# Memory kernel from a velocity autocorrelation function by Volterra inversion

## Problem

A tagged atom of mass $m$ moves in a classical liquid at temperature $T$. Its normalised velocity autocorrelation function $C(t)$ is known from a simulation.

(a) Derive the equation that links $C$ to the memory kernel $K$, and solve it in Laplace space.
(b) Turn it into a Volterra equation of the second kind and find $K(0)$.
(c) Relate the time integral of $K$ to the diffusion coefficient $D$.
(d) Give a recursion for $K$ on a time grid and bound its error.
(e) Fit an exponential kernel to $K(0)$ and $D$, and find the resulting $C(t)$.
(f) Apply the results to a model silicon melt.

## Premises and conventions

1. The symbol $v$ denotes one Cartesian velocity component, and $F=m\dot v$ is the same component of the total force on the atom. Angle brackets are averages over a stationary canonical ensemble, so $\langle v^2\rangle=k_BT/m$ by equipartition. Define
$$C(t)=\frac{\langle v(t)v(0)\rangle}{\langle v^2\rangle},\qquad C(0)=1 .$$
2. The velocity obeys the generalised Langevin equation
$$m\dot v(t)=-m\int_0^t K(t-s)\,v(s)\,ds+R(t),\qquad \langle R(t)v(0)\rangle=0\quad(t\ge 0).$$
With this convention $K$ has the dimension of an inverse time squared.
3. $C$ is twice continuously differentiable for $t\ge0$, with one-sided derivatives at $t=0$. $K$ is continuous. Both are absolutely integrable on $[0,\infty)$, and $D>0$.
4. The Laplace transform is $\hat f(z)=\int_0^\infty e^{-zt}f(t)\,dt$ with real $z>0$.

## (a) Memory equation and Laplace solution

Multiply the Langevin equation by $v(0)$, average, and divide by $m\langle v^2\rangle$. The term with $R$ vanishes by premise 2, which leaves
$$\dot C(t)=-\int_0^t K(t-s)\,C(s)\,ds. \tag{1}$$

The transform of $\dot C$ is $z\hat C(z)-C(0)=z\hat C(z)-1$, and the convolution becomes a product. Hence
$$z\hat C-1=-\hat K\hat C\quad\Longrightarrow\quad \hat C\,(z+\hat K)=1 .$$
The last form shows that $\hat C(z)\neq0$, so division is allowed:
$$\boxed{\hat K(z)=\frac1{\hat C(z)}-z} \tag{2}$$

## (b) Volterra equation of the second kind

In equation (1) the unknown $K$ stands only under the integral, so (1) is of the first kind. Substitute $s\to t-s$ to place the time argument $t$ in the known function:
$$\dot C(t)=-\int_0^t C(t-s)\,K(s)\,ds .$$
Differentiate with respect to $t$. The Leibniz rule gives a boundary term at $s=t$ and an integral over the derivative of $C$:
$$\ddot C(t)=-C(0)K(t)-\int_0^t\dot C(t-s)\,K(s)\,ds .$$
Since $C(0)=1$, with $G(t)\equiv-\ddot C(t)$ this becomes
$$\boxed{K(t)=G(t)-\int_0^t\dot C(t-s)\,K(s)\,ds} \tag{3}$$

**Equivalence.** Equation (1) at $t=0$ gives $\dot C(0)=0$. Integrating (3) from $0$ to $t$ with this value restores (1), so no information is lost by differentiating.

**Uniqueness.** Let $d$ be the difference of two continuous solutions of (3) on $[0,t_{\max}]$, and let $M=\max|\dot C|$ there. Then $|d(t)|\le M\int_0^t|d(s)|\,ds$, and Gronwall's inequality gives $d=0$.

**Meaning of the input functions.** By stationarity $\langle v(t+s)v(s)\rangle$ does not depend on $s$. Its derivative with respect to $s$ at $s=0$ is therefore zero:
$$\langle\dot v(t)v(0)\rangle=-\langle v(t)\dot v(0)\rangle .$$
The left side equals $\langle v^2\rangle\dot C(t)$. Differentiating the right side with respect to $t$ gives $\langle v^2\rangle\ddot C(t)=-\langle\dot v(t)\dot v(0)\rangle$. With $\dot v=F/m$ and $\langle v^2\rangle=k_BT/m$,
$$\dot C(t)=\frac{\langle F(t)v(0)\rangle}{k_BT},\qquad G(t)=\frac{\langle F(t)F(0)\rangle}{m\,k_BT}. \tag{4}$$
Both inputs of (3) thus follow from stored forces and velocities without numerical differentiation.

At $t=0$ the integral in (3) vanishes, so
$$\boxed{K(0)=G(0)=\frac{\langle F^2\rangle}{m\,k_BT}} \tag{5}$$
Here $\langle F^2\rangle$ belongs to one component. In an isotropic liquid it is one third of the mean square of the force vector.

## (c) Area under the kernel

The diffusion coefficient is $D=\lim_{t\to\infty}\langle[x(t)-x(0)]^2\rangle/(2t)$. Writing the displacement as the integral of $v$ and using stationarity,
$$\frac{\langle[x(t)-x(0)]^2\rangle}{2t}=\frac{k_BT}{m}\int_0^t\left(1-\frac st\right)C(s)\,ds .$$
Because $C$ is absolutely integrable, dominated convergence allows the limit under the integral:
$$D=\frac{k_BT}{m}\int_0^\infty C(s)\,ds=\frac{k_BT}{m}\,\hat C(0).$$
Now let $z\to0^+$ in (2). Since $K$ is integrable, $\hat K(z)$ tends to its area, and
$$\boxed{\int_0^\infty K(t)\,dt=\frac1{\hat C(0)}=\frac{k_BT}{mD}} \tag{6}$$

## (d) Recursion and error bound

Take grid times $t_n=n\Delta$ and write $\dot C_n=\dot C(t_n)$, $G_n=G(t_n)$. Apply the trapezoidal rule to the integral in (3). The end point $s=t_n$ carries the factor $\dot C_0=0$, so the unknown $K_n$ drops out of the sum. The result is explicit:
$$\boxed{K_0=G_0,\qquad K_n=G_n-\Delta\left[\tfrac12\dot C_nK_0+\sum_{j=1}^{n-1}\dot C_{n-j}K_j\right]\quad(n\ge1)} \tag{7}$$
For $n=1$ the sum is empty.

For the error bound, assume exact inputs $\dot C_n$ and $G_n$, and assume in addition that $C$ is three times and $K$ twice continuously differentiable on $[0,t_{\max}]$. Let
$$B=\max_{0\le s\le t\le t_{\max}}\left|\frac{\partial^2}{\partial s^2}\bigl[\dot C(t-s)K(s)\bigr]\right| .$$
The trapezoidal sum of the exact integrand differs from the integral by $r_n$, with $|r_n|\le\rho\equiv t_{\max}B\Delta^2/12$. Let $e_n=K_n-K(t_n)$. Subtracting (3) from (7), with $e_0=0$, gives
$$e_n=-\Delta\sum_{j=1}^{n-1}\dot C_{n-j}\,e_j-r_n,\qquad |e_n|\le\rho+\Delta M\sum_{j=1}^{n-1}|e_j| .$$
Claim: $|e_n|\le\rho(1+\Delta M)^{n-1}$ for $n\ge1$. It holds for $n=1$. If it holds for all smaller indices, the geometric sum yields
$$|e_n|\le\rho+\rho\left[(1+\Delta M)^{n-1}-1\right]=\rho(1+\Delta M)^{n-1}.$$
Since $1+\Delta M\le e^{\Delta M}$,
$$|e_n|\le\frac{t_{\max}B}{12}\,e^{Mt_n}\,\Delta^2. \tag{8}$$
At fixed time the recursion converges with second order in $\Delta$.

## (e) Exponential kernel

Let $K(t)=K_0e^{-t/\tau}$. Its initial value is $K_0$ and its area is $K_0\tau$. Equations (5) and (6) fix both parameters:
$$K_0=\frac{\langle F^2\rangle}{m\,k_BT},\qquad \tau=\frac{k_BT}{mDK_0}=\frac{(k_BT)^2}{D\,\langle F^2\rangle}. \tag{9}$$

To find $C$, put $\gamma=1/\tau$. Then $\hat K=K_0/(z+\gamma)$, and (2) solved for $\hat C$ gives
$$\hat C(z)=\frac{1}{z+K_0/(z+\gamma)}=\frac{z+\gamma}{z^2+\gamma z+K_0}.$$
For $K_0\tau^2>1/4$ define the real frequency $\omega=\sqrt{K_0-\gamma^2/4}$. Completing the square,
$$\hat C(z)=\frac{(z+\gamma/2)+\gamma/2}{(z+\gamma/2)^2+\omega^2},$$
and the standard transforms of damped cosine and sine give
$$C(t)=e^{-\gamma t/2}\left[\cos\omega t+\frac{\gamma}{2\omega}\sin\omega t\right]. \tag{10}$$
Differentiating and using $\omega^2+\gamma^2/4=K_0$,
$$\dot C(t)=-\frac{K_0}{\omega}e^{-\gamma t/2}\sin\omega t,\qquad
G(t)=K_0e^{-\gamma t/2}\left[\cos\omega t-\frac{\gamma}{2\omega}\sin\omega t\right]. \tag{11}$$

The fit matches the initial value and the area of the kernel. It does not match the initial slope of a smooth reversible dynamics. There $C$ is even in time, so $\dddot C(0)=0$, and differentiating (3) at $t=0$ gives $K'(0)=-\dddot C(0)=0$. The exponential has $K'(0^+)=-K_0/\tau$ instead.

## (f) Numerical illustration: a model silicon melt

The tagged atom has mass 28.085 amu and the temperature is 1800 K. Two parameters are assumed: a root-mean-square force component of 1 eV/Å and a diffusion coefficient of 2 × 10⁻⁸ m²/s. All results below belong to this model.

**Fit.** Equation (5) gives $K_0=$ 2210 ps⁻². Equation (6) gives an area of 26.6 ps⁻¹. Their ratio is the memory time
$$\tau=\frac{k_BT}{mDK_0},$$
with the value 12.03 fs. The product $K_0\tau^2=$ 0.321 exceeds $1/4$, so (10) and (11) apply, with $\omega=$ 22.1 ps⁻¹.

**Inversion.** Now treat $\dot C$ and $G$ from (11) as input data on a grid with $\Delta=$ 1 fs, and recover the kernel from (7). The first step is
$$\frac{K_1}{K_0}=\frac{G_1}{K_0}-\frac{\Delta}{2}\dot C_1,$$
which equals 0.92025. The second step is
$$\frac{K_2}{K_0}=\frac{G_2}{K_0}-\Delta\left[\frac12\dot C_2+\dot C_1\frac{K_1}{K_0}\right],$$
which equals 0.84686. Continuing the recursion gives the following values.

| $t$ (fs) | input $G/K_0$ | recovered $K_n/K_0$ | $e^{-t/\tau}$ |
|---|---|---|---|
| 10 | 0.37185 | 0.43559 | 0.43550 |
| 20 | 0.04337 | 0.18978 | 0.18966 |
| 30 | -0.10609 | 0.08272 | 0.08260 |

The input $G$ is the normalised autocorrelation of the total force. The difference between the second and third columns is the convolution term of (3).

The memory kernel and the force autocorrelation $G$, both divided by $K_0$, are plotted against time for the model melt at 1800 K, with $\tau=$ 12.03 fs and $\Delta=$ 1 fs; every third recovered value is marked. The two curves start together and then separate, with $G$ falling faster and turning negative while the kernel stays positive. The recovered values lie on the exact exponential.

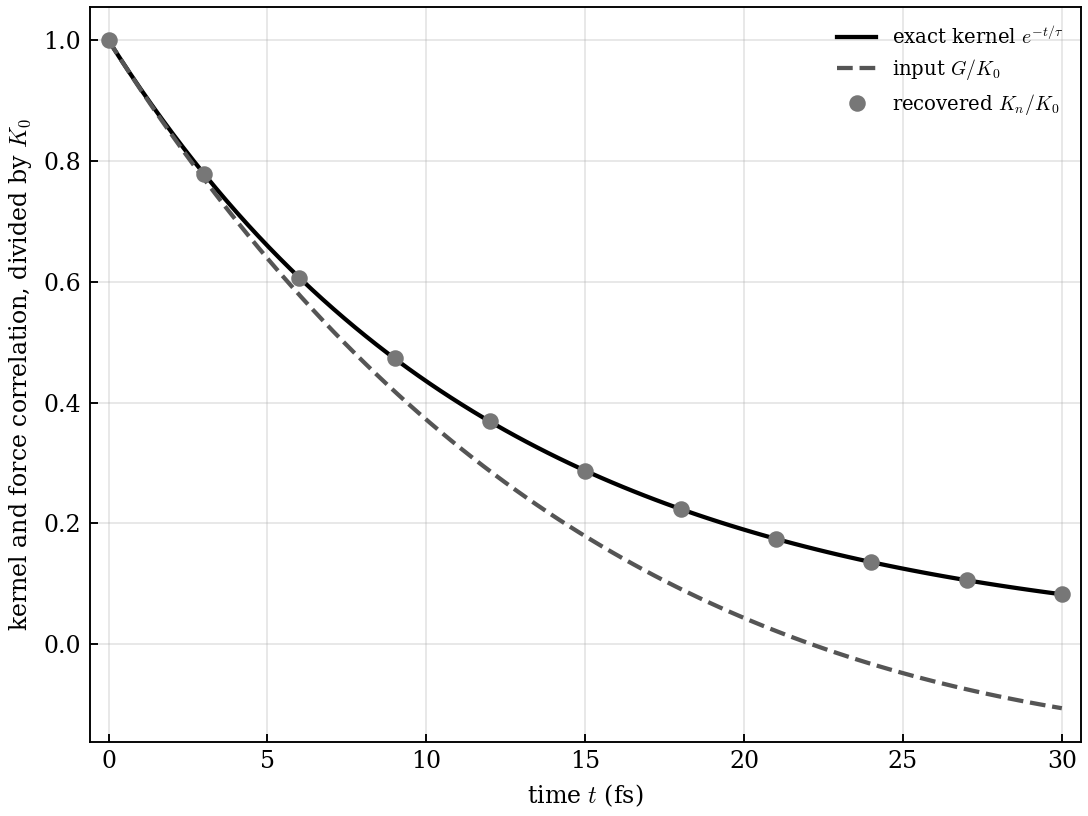

**Check of the order.** Repeating the recursion with twice the step multiplies the error at 30 fs by 3.99, in accord with the factor 4 of a second-order method.

**Result.** The recovered value at $n=10$ returns the memory time
$$\tau_{\rm fit}=-\frac{10\,\Delta}{\ln(K_{10}/K_0)},$$
which is 12.03 fs. Inserted in (9), it gives $D=k_BT/(mK_0\tau_{\rm fit})=$ 1.999 × 10⁻⁸ m²/s, which agrees with the assumed diffusion coefficient to within one part in a thousand.